# Roughness exponents of linear growth equations: what α = 0 says

A crystal surface receives atoms at random and smooths itself at a rate that depends on wavelength. This guide derives how its width scales with size and time, starting from a wrong answer in the marginal case. Cover the text below each **Predict** prompt until you have an answer.

## The model and its conventions

Let $\delta h(\mathbf x,t)$ be the height measured from its spatial mean, on a $d$-dimensional substrate with periodic side $L$. Define

$$h_{\mathbf q}=L^{-d/2}\int d^dx\,e^{-i\mathbf q\cdot\mathbf x}\,\delta h,\qquad \partial_t h_{\mathbf q}=-\kappa q^m h_{\mathbf q}+\eta_{\mathbf q},$$

with $\kappa>0$ and, for $\mathbf q\neq0$, white noise of zero mean and

$$\langle\eta_{\mathbf q}(t)\,\eta^*_{\mathbf q}(t')\rangle=2D\,\delta(t-t').$$

The noise is nonconserved: its strength $2D$ does not vanish as $q\to0$. Growth starts from $\delta h=0$. The squared width is the mean square of $\delta h$, which by Parseval's theorem is

$$W^2=L^{-d}\sum_{\mathbf q\ne0}\langle|h_{\mathbf q}|^2\rangle .$$

The exponents are defined by $W_{\rm sat}\propto L^\alpha$ at late times, $W\propto t^\beta$ at early times, and a crossover time $t_\times\propto L^z$.

**The setting.** Take a kinetic Monte Carlo model of a generic fcc(001) metal, so $d=2$. Its adsorption sites form a square grid of spacing $a$, and each layer has height $b$. An atom that lands without four supporting atoms below it funnels downhill until it finds such a site. Thermal hopping is switched off.

The continuum model represents funnelling by a downhill current linear in the slope, $\mathbf j=-\nu\nabla h$. Volume conservation turns it into $\partial_t h=\nu\nabla^2h$ plus deposition, so $m=2$ and $\kappa=\nu$: the Edwards–Wilkinson equation. The flux $F$, in layers per unit time, is the one rate in the model, so $\nu=cFa^2$ with a dimensionless number $c$, assumed here to be 0.25.

**The question.** What is the saturated width in a box of 1000 sites a side, compared with a box of 50 sites a side?

## An attempt that is wrong

> **Wrong from here to the end of this box.**
>
> 1. With $m=2$ and $d=2$, $\alpha=(m-d)/2=0$.
> 2. Hence $W_{\rm sat}\propto L^0$, so the width does not depend on $L$ and stays bounded as $L\to\infty$. The surface is flat.
> 3. The small box has $W_{\rm sat}=$ 1.03 layers, from the mode integral of this model. The large box therefore has $W_{\rm sat}=$ 1.03 layers too.

**Predict:** the large box holds waves too long for the small one. What does step 3 require of their variance?

## The symptom

It requires them to contribute nothing. Test this by solving for one mode:

$$h_{\mathbf q}(t)=\int_0^t e^{-\kappa q^m(t-t')}\eta_{\mathbf q}(t')\,dt'.$$

Squaring and averaging gives

$$\langle|h_{\mathbf q}|^2\rangle=\int_0^t2D\,e^{-2\kappa q^m(t-t')}dt'=\frac{D}{\kappa q^m}\left(1-e^{-2\kappa q^mt}\right).$$

At late times each mode has variance $D/(\nu q^2)$ in our setting. This is positive, and it is larger for longer waves.

Now replace the mode sum by an integral over $2\pi/L<q<\Lambda$, where $\Lambda$ is a short-wave cutoff. This replacement is a premise of all the widths below. For $d=2$, the band of waves present in the box of side $L_2$ but absent in that of side $L_1$ adds

$$W_2^2-W_1^2=\int_{2\pi/L_2}^{2\pi/L_1}\frac{2\pi q\,dq}{(2\pi)^2}\,\frac{D}{\nu q^2}=\frac{D}{2\pi\nu}\ln\frac{L_2}{L_1}>0 .$$

The wrong answer sets this positive quantity to zero. Every doubling of $L$ adds the same amount to $W^2$, so the width has no upper bound.

## The faulty line

**Predict:** which of the three steps fails, and is $\alpha=0$ itself at fault?

Step 2 fails. The exponent read as a logarithmic slope is

$$\alpha=\lim_{L\to\infty}\frac{\ln W_{\rm sat}}{\ln L}.$$

A constant width gives zero. So does $W_{\rm sat}\propto\sqrt{\ln L}$, because $\ln(\ln L)/\ln L\to0$. Thus $\alpha=0$ excludes growth as a positive power of $L$, but it does not establish a bounded width. To decide between the two cases, return to the integral from which the exponent came.

## The mended derivation

### Below the marginal dimension: $0<d<m$

Integrating over directions in $\mathbf q$-space produces the factor

$$K_d=\frac{2}{(4\pi)^{d/2}\,\Gamma(d/2)},\qquad K_2=\frac1{2\pi}.$$

The saturated width is then

$$W_{\rm sat}^2=\frac{K_dD}{\kappa}\int_{2\pi/L}^{\Lambda}q^{d-1-m}dq=\frac{K_dD}{\kappa(m-d)}\left[\left(\frac L{2\pi}\right)^{m-d}-\Lambda^{-(m-d)}\right].$$

As $L\to\infty$ the first term in the bracket dominates, so $\alpha=(m-d)/2$.

**Predict:** at a fixed time in an infinite box, which power of $t$ must appear?

Let $L\to\infty$ at fixed $t$, and then $\Lambda\to\infty$. The integral converges at small $q$ because the mode variance tends to $2Dt$ and $d>0$; it converges at large $q$ because $d<m$. Substituting $u=2\kappa q^mt$ gives

$$W^2=\frac{K_dD}{\kappa m}(2\kappa t)^{(m-d)/m}\int_0^\infty u^{-1-(m-d)/m}(1-e^{-u})\,du .$$

Integration by parts turns the remaining integral into $\frac{m}{m-d}\Gamma(d/m)$, so

$$W^2=\frac{K_dD}{\kappa(m-d)}\,\Gamma\!\left(\frac dm\right)(2\kappa t)^{(m-d)/m}.$$

Hence $\beta=(m-d)/(2m)$. Growth gives way to saturation when the slowest mode relaxes. Define the crossover by $2\kappa(2\pi/L)^mt_\times=1$; then $t_\times\propto L^m$ and $z=m$. The three exponents satisfy $\beta=\alpha/z$.

| Equation | $m$ | $d$ | $z$ | $\alpha$ | $\beta$ |
|---|---|---|---|---|---|
| Edwards–Wilkinson | 2 | 1 | 2 | 1/2 | 1/4 |
| Mullins–Herring | 4 | 1 | 4 | 3/2 | 3/8 |
| Mullins–Herring | 4 | 2 | 4 | 1 | 1/4 |

### At the marginal dimension: $d=m$

**Predict:** put $m-d=0$ into the formula for $W_{\rm sat}^2$. What happens to the bracket and to its prefactor?

The bracket vanishes while the prefactor diverges. With $\varepsilon=m-d$, their product has a finite limit:

$$\lim_{\varepsilon\to0}\frac1\varepsilon\left[\left(\frac L{2\pi}\right)^{\varepsilon}-\Lambda^{-\varepsilon}\right]=\ln\frac{\Lambda L}{2\pi}.$$

For Edwards–Wilkinson growth on a two-dimensional substrate this gives

$$\boxed{W_{\rm sat}^2=\frac{D}{2\pi\nu}\ln\frac{\Lambda L}{2\pi}}$$

The same replacement of a power by a logarithm occurs in time. For $L\to\infty$ at fixed $t$, with $X=2\nu\Lambda^2t$,

$$W^2=\frac{D}{4\pi\nu}\int_0^X\frac{1-e^{-u}}u\,du=\frac{D}{4\pi\nu}\left[\ln X+\gamma+E_1(X)\right].$$

Here $\gamma$ is Euler's constant and $E_1(X)=\int_X^\infty e^{-u}du/u$, which tends to zero at large $X$. So $\beta=0$ also stands for logarithmic growth, with $W^2$ rising as $\ln t$.

**A check on the coefficient.** Keep the square grid and replace $q^2$ by $[4\sin^2(q_xa/2)+4\sin^2(q_ya/2)]/a^2$. Then sum the modes directly, with no circular cutoff. From 8 to 16 sites a side, $W_{\rm sat}^2$ rises by 0.111 in units of $D/\nu$. The logarithm predicts $\ln2/(2\pi)=$ 0.110. The two agree within one percent.

## The size of the error

To obtain numbers, the model needs $D/\nu$ and $\Lambda$.

**Noise.** Atoms arrive independently, so the number landing on an area $A$ in time $t$ is Poisson distributed, with mean and variance $FAt/a^2$. Each atom raises the mean height over $A$ by $a^2b/A$. The variance of that mean height is therefore

$$\frac{FAt}{a^2}\left(\frac{a^2b}{A}\right)^2=\frac{Fa^2b^2t}{A}.$$

White noise of strength $2D$ gives $2Dt/A$, so $2D=Fa^2b^2$. The model keeps this arrival noise and leaves out any random part of the funnelling current. With $\nu=cFa^2$,

$$\frac D\nu=\frac{b^2}{2c}.$$

**Cutoff.** Choose a disc in $\mathbf q$-space with the area of the square grid's Brillouin zone: $\pi\Lambda^2=(2\pi/a)^2$, so $\Lambda=2\sqrt\pi/a$.

**Predict:** does the flux survive in the saturated width?

It cancels, because noise and smoothing are both proportional to it:

$$\frac{W_{\rm sat}^2}{b^2}=\frac1{4\pi c}\ln\frac{L}{\sqrt\pi\,a}.$$

| Sites a side | $W_{\rm sat}^2/b^2$ | Correct $W_{\rm sat}/b$ | Wrong attempt |
|---|---|---|---|
| 50 | 1.06 | 1.03 | 1.03 |
| 1000 | 2.02 | 1.42 | 1.03 |

In the large box the wrong attempt puts the width too low by 27.4 percent, and the squared width too low by 47.3 percent. These percentages do not depend on the assumed $c$, which cancels in the ratio of widths. They do depend on the chosen cutoff. The missing squared width, 0.954 $b^2$, depends on $c$ but not on the cutoff.

The plot below shows the saturated squared width against the number of sites a side, on a logarithmic axis, for $c=$ 0.25. The mode integral gives a straight line that keeps rising, while the wrong attempt stays at the small box's value. The vertical gap between them at the large box is the missing squared width.

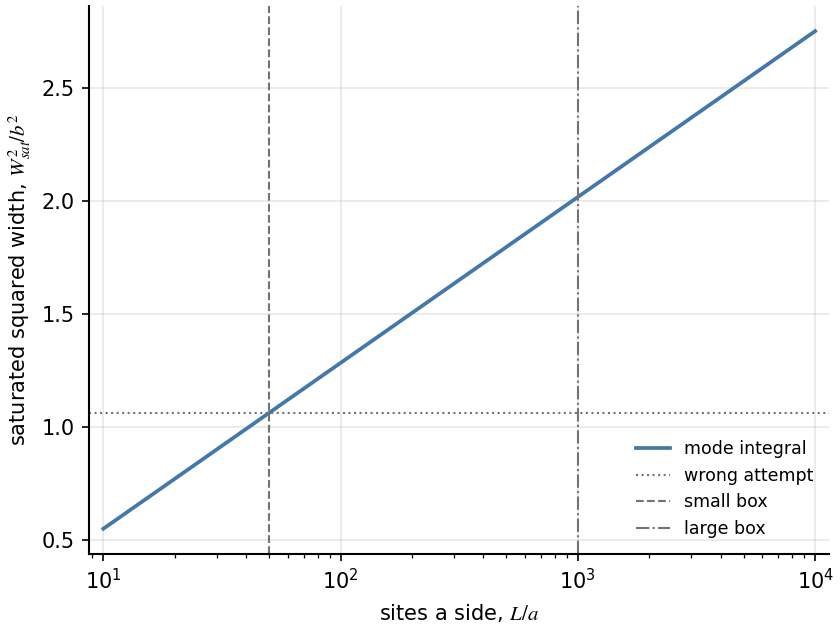

The comparison concerns saturated surfaces. The crossover coverage is

$$Ft_\times=\frac{L^2}{8\pi^2ca^2},$$

which is 127 layers for the small box and 5.07 × 10⁴ layers for the large one. At that coverage the slowest mode has reached the fraction $1-e^{-1}$ of its final variance, so saturation requires coverages well above these values.

## Test yourself

1. **How large must a box be to double the saturated width of the small box?** Doubling $W$ multiplies $W^2$, and hence the logarithm, by four. So $L/(\sqrt\pi a)=(L_1/(\sqrt\pi a))^4$, which gives 1.12 × 10⁶ sites a side. The growth is slow, but it has no bound.

2. **In a box so wide that saturation is remote, what does doubling a large coverage add to $W^2$?** Since $E_1(X)\to0$, the increment tends to $b^2\ln2/(8\pi c)=$ 0.110 $b^2$.

3. **What would doubling $L$ do under Mullins–Herring relaxation with $d=2$?** There $\alpha=1$, so for large $L$ the saturated width doubles. Under Edwards–Wilkinson relaxation the same step adds a fixed amount, $(D/2\pi\nu)\ln2$, to $W_{\rm sat}^2$.